**Backward-Euler admittance: frequency warping and false conductance**

A small sinusoidal voltage applied in a transient simulation yields a terminal admittance. With backward Euler and a uniform time step Δt, this is the small-signal admittance of the space-discretised device at the complex frequency

σ = [1 − exp(−jωΔt)]/Δt

instead of jω. The derivation below establishes this and finds the resulting error for a capacitor and for a Schottky diode.

**1. Premises and conventions**

Phasors follow v(t) = Re[V exp(jωt)], with ω > 0 and peak amplitude |V|. The terminal current i is positive into the device. The admittance is Y = I/V, and its real part is the conductance. The phase advance per step is θ = ωΔt, restricted to 0 < θ < π.

After discretisation in space, the device has a finite vector x of unknowns: node potentials and carrier densities. It is driven by one terminal voltage v and obeys

dS(x,v)/dt + r(x,v) = 0,
i = h(x,v) + dD(x,v)/dt.

A continuity equation integrated over a box contributes its carrier number to S, and its outgoing particle flux and net recombination to r. A Poisson equation contributes a zero to S and its residual to r. In the terminal current, h is the conduction part and D is the displacement flux leaving the contact into the device.

The following premises are used.

(a) S, r, h and D are twice continuously differentiable functions of the present x and v near a constant operating point.

(b) The linearised device is stable: its natural frequencies, defined in Section 2, all have negative real part.

(c) Each implicit time step is solved to convergence, on the solution branch that starts at the operating point.

(d) The displacement current is formed with the same backward difference as the other time derivatives.

(e) The response is taken to first order in the drive amplitude, after the start-up transient has decayed.

**2. The continuous-time admittance**

From here on, x, v and i denote deviations from the operating point. Let the derivatives there be

M = ∂S/∂x, m = ∂S/∂v, K = ∂r/∂x, k = ∂r/∂v,
b = ∂D/∂x, d = ∂D/∂v, a = ∂h/∂x, c = ∂h/∂v.

M and K are square matrices, m and k are columns, a and b are rows, and c and d are scalars. To first order,

M dx/dt + m dv/dt + Kx + kv = 0,
i = ax + cv + b dx/dt + d dv/dt.

Insert x = X exp(st), v = V exp(st) and i = I exp(st). Each time derivative becomes a factor s:

(K + sM)X + (k + sm)V = 0,
I = (a + sb)X + (c + sd)V.

Solving the first equation for X and inserting it in the second gives

Y(s) = c + sd − (a + sb)(K + sM)⁻¹(k + sm). (1)

The natural frequencies are the roots of det(K + sM) = 0. By premise (b), this determinant has no zero with Re s ≥ 0. Hence Y(s) is a rational function without poles in the closed right half-plane at finite s. The true small-signal admittance of the space-discretised device is Y(jω).

**3. The admittance returned by backward Euler**

Backward Euler replaces the differential equation by

[S(xₙ,vₙ) − S(xₙ₋₁,vₙ₋₁)]/Δt + r(xₙ,vₙ) = 0,

and the terminal current by

iₙ = h(xₙ,vₙ) + [D(xₙ,vₙ) − D(xₙ₋₁,vₙ₋₁)]/Δt.

Linearisation gives

M(xₙ − xₙ₋₁)/Δt + m(vₙ − vₙ₋₁)/Δt + Kxₙ + kvₙ = 0,
iₙ = axₙ + cvₙ + b(xₙ − xₙ₋₁)/Δt + d(vₙ − vₙ₋₁)/Δt. (2)

The matrix to be inverted in each step is K + M/Δt. It is K + sM at the positive real value s = 1/Δt, so premise (b) makes it invertible.

Now let vₙ = V exp(jnθ) and try xₙ = X exp(jnθ). For any sequence of this form,

(xₙ − xₙ₋₁)/Δt = {[1 − exp(−jθ)]/Δt} xₙ = σxₙ.

Equations (2) therefore become

(K + σM)X + (k + σm)V = 0,
I = (a + σb)X + (c + σd)V.

These are the equations of Section 2 with s replaced by σ. Since Re σ = (1 − cos θ)/Δt > 0, the matrix K + σM is invertible. Consequently

Y_BE(ω) = Y(σ), σ = [1 − exp(−jωΔt)]/Δt. (3)

It remains to show that the simulation reaches this solution. The difference between two solutions with the same drive obeys

(K + M/Δt)yₙ = (M/Δt)yₙ₋₁.

Let z ≠ 0 be an eigenvalue of this step, with eigenvector u. Then

(M/Δt)u = z(K + M/Δt)u.

Division by z and rearrangement give

{K + [(1 − 1/z)/Δt]M}u = 0.

So (1 − 1/z)/Δt equals a natural frequency s′, and z = 1/(1 − s′Δt). Because Re s′ < 0, the real part of 1 − s′Δt exceeds 1, and |z| < 1. Eigenvalues z = 0 also satisfy this bound. All start-up differences therefore decay, and the sinusoidal solution remains.

A real drive is the real part of the complex drive. Since all matrices in (2) are real, the real current is the real part of the complex current. With N ≥ 3 steps per period and θ = 2π/N, the current phasor follows from one settled period as

I = (2/N) Σ iₙ exp(−jnθ), n = 1 to N.

The conjugate part of iₙ contributes a sum of exp(−2jnθ), which vanishes for N ≥ 3.

**4. Warping and displacement from the imaginary axis**

Taking out a factor exp(−jθ/2) gives

1 − exp(−jθ) = exp(−jθ/2)[exp(jθ/2) − exp(−jθ/2)] = 2j sin(θ/2) exp(−jθ/2).

Hence

σ = jω [sin(θ/2)/(θ/2)] exp(−jθ/2). (4)

The real and imaginary parts are

Re σ = (1 − cos θ)/Δt,
Im σ = (sin θ)/Δt = ω(sin θ)/θ. (5)

The imaginary part is the warped angular frequency. It lies below ω because sin θ < θ. The real part is positive, so the admittance is evaluated to the right of the imaginary axis. At fixed ω, expansion in Δt gives

σ = jω + ω²Δt/2 − jω³Δt²/6 + O(Δt³). (6)

The displacement is first order in Δt, whereas the frequency warping is second order. Since Y is differentiable at jω,

Y_BE(ω) = Y(jω) + (ω²Δt/2)Y′(jω) + O(Δt²), (7)

where the prime denotes the derivative with respect to s.

**5. The pure capacitor**

A constant capacitance C has Y(s) = sC. Equation (3) gives Y_BE = σC, or

G_false = C(1 − cos θ)/Δt,
C_p = C(sin θ)/θ, (8)

where Y_BE = G_false + jωC_p. The true conductance is zero, so G_false is entirely a product of the time discretisation. Its leading term is ω²CΔt/2.

The loss tangent, defined as Re Y/Im Y, is

tan δ = (1 − cos θ)/sin θ = tan(θ/2). (9)

The last step uses 1 − cos θ = 2 sin²(θ/2) and sin θ = 2 sin(θ/2)cos(θ/2). The leading term is ωΔt/2, independent of C.

An energy balance gives the same conductance. The power entering the capacitor at step n is

vₙiₙ = (C/Δt)vₙ(vₙ − vₙ₋₁)
= [C/(2Δt)][vₙ² − vₙ₋₁² + (vₙ − vₙ₋₁)²].

Over one settled period, the difference of squares sums to zero. The voltage increment has phasor V[1 − exp(−jθ)], so its mean square is |V|²(1 − cos θ). The mean power is therefore

P = C|V|²(1 − cos θ)/(2Δt) = G_false|V|²/2.

The false conductance thus accounts for the energy that the squared voltage increments remove from the discrete balance.

The impedance gives a second equivalent circuit. From (4),

1/(σC) = [Δt/(2C)] exp(jθ/2)/[j sin(θ/2)]
= Δt/(2C) − j[Δt/(2C)]cot(θ/2). (10)

This is a resistance in series with a capacitance:

R_false = Δt/(2C),
C_s = C tan(θ/2)/(θ/2). (11)

The false series resistance does not depend on frequency. The parallel form (8) and the series form (11) describe the same admittance.

**6. A diode with series resistance**

Consider a Schottky diode at a bias where conduction across the junction is set to zero. Its small-signal model is a depletion capacitance C in series with a resistance R. With τ = RC,

Y(s) = sC/(1 + sτ).

The true loss tangent is ωτ, because the impedance is R − j/(ωC). In the backward-Euler result, equation (10) replaces the capacitor impedance. The total series resistance becomes R + Δt/(2C), and the magnitude of the reactance becomes [Δt/(2C)]cot(θ/2). Their ratio is

tan δ_BE = (1 + 2τ/Δt) tan(θ/2). (12)

For R = 0 this reduces to (9). For Δt → 0 at fixed τ > 0 it tends to ωτ, since tan(θ/2)/Δt → ω/2.

The series resistance changes the error in the parallel conductance. Here Y′(s) = C/(1 + sτ)², and the real part of (7) gives

Re Y_BE − Re Y(jω) = (ω²CΔt/2)(1 − ω²τ²)/(1 + ω²τ²)² + O(Δt²). (13)

The first-order error is positive for ωτ < 1 and negative for ωτ > 1. The false series resistance remains positive in both cases. Extra series resistance can lower the parallel conductance when the resistance already exceeds the reactance.

A requirement on the step follows directly from (11). To keep the added resistance below a fraction η of R, one needs

Δt ≤ 2ηRC. (14)

This condition contains the time constant of the diode and no signal frequency.

**7. Removing the first-order error**

Run the same small-signal experiment with steps Δt and Δt/2, and form

Y_X = 2Y_BE(Δt/2) − Y_BE(Δt). (15)

In (7), the terms proportional to Δt cancel, so Y_X = Y(jω) + O(Δt²). For the pure capacitor the remaining conductance is

Re Y_X = (C/Δt)[4(1 − cos(θ/2)) − (1 − cos θ)].

With u = cos(θ/2), one has 1 − cos θ = 2(1 − u)(1 + u). The bracket becomes 2(1 − u)², and since 1 − u = 2 sin²(θ/4),

Re Y_X = (8C/Δt) sin⁴(θ/4). (16)

Its leading term is ω⁴CΔt³/32, which replaces the first-order conductance ω²CΔt/2.

**8. Numerical illustration: a GaAs Schottky diode**

The frequency is 100 GHz and the time step is 0.1 ps, giving 100 steps per period. The model diode has area 10 μm² and a uniform, fully ionised donor density of 10¹⁷ cm⁻³. The total band bending is assumed to be ψ = 0.8 V, and the series resistance is assumed to be R = 10 Ω. The relative permittivity of GaAs is taken as constant at its compiled static value, 12.87 at 300 K (Rakita 2019).

In the one-dimensional depletion approximation, the depletion width is W = √[2εψ/(eN_D)], where ε is the permittivity, e the elementary charge and N_D the donor density. The depletion charge is Q = A e N_D W for area A. A forward junction voltage reduces ψ by the same amount, and the metal carries charge −Q. Thus the capacitance is

C = dQ/dψ = A√[εeN_D/(2ψ)] = εA/W.

The model gives W = 107 nm and C = 10.7 fF.

First take the depletion capacitance alone:

• The phase advance is θ = 0.0628 rad.
• The warped frequency is 99.934 GHz.
• Equation (8) gives G_false = 0.2108 mS; the leading term ω²CΔt/2 gives 0.2109 mS.
• Equation (9) gives tan δ = 0.031426; the leading term ωΔt/2 gives 0.031416.
• Equation (11) gives R_false = 4.68 Ω.

Now include the assumed series resistance. The true loss tangent of the model is ωRC = 0.0671, while backward Euler returns 0.0986 from (12). The computed loss tangent is therefore 1.47 times the true one. Combining this run with a second run at half the step according to (15) gives 0.0672, closer to the true value.

The loss tangent from backward Euler is compared with the extrapolated result of (15) and the true value ωRC as the time step Δt varies, with the frequency held at 100 GHz, R at 10 Ω and C at 10.7 fF. The backward-Euler result climbs steadily away from the true value as Δt grows, whereas the extrapolated one, plotted against the larger of its two steps, stays close to it over the whole range. The vertical line marks the step of 0.1 ps used here.

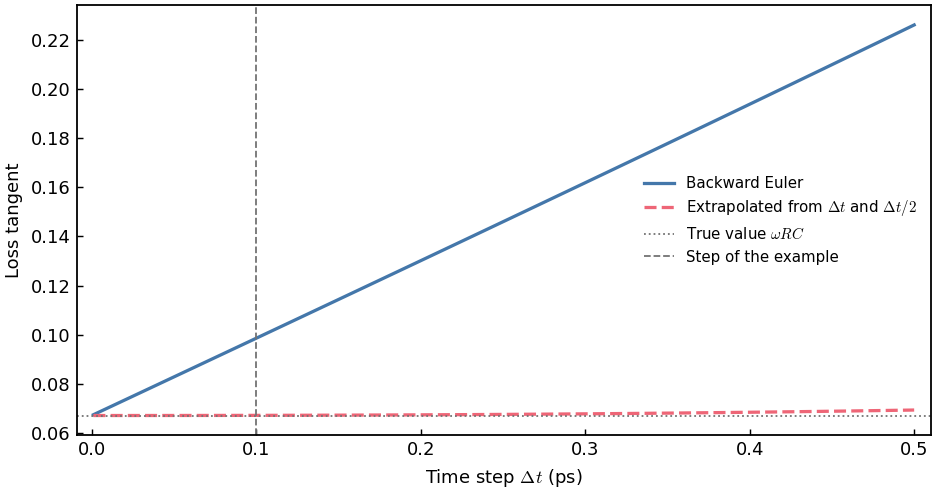

To limit the false series resistance to 1 % of R, condition (14) requires Δt ≤ 2.14 fs. The ratio of signal period to time step must then be at least 4680. These diode values belong to the stated model; the time-step error follows from the same σ that gives the capacitor its false conductance.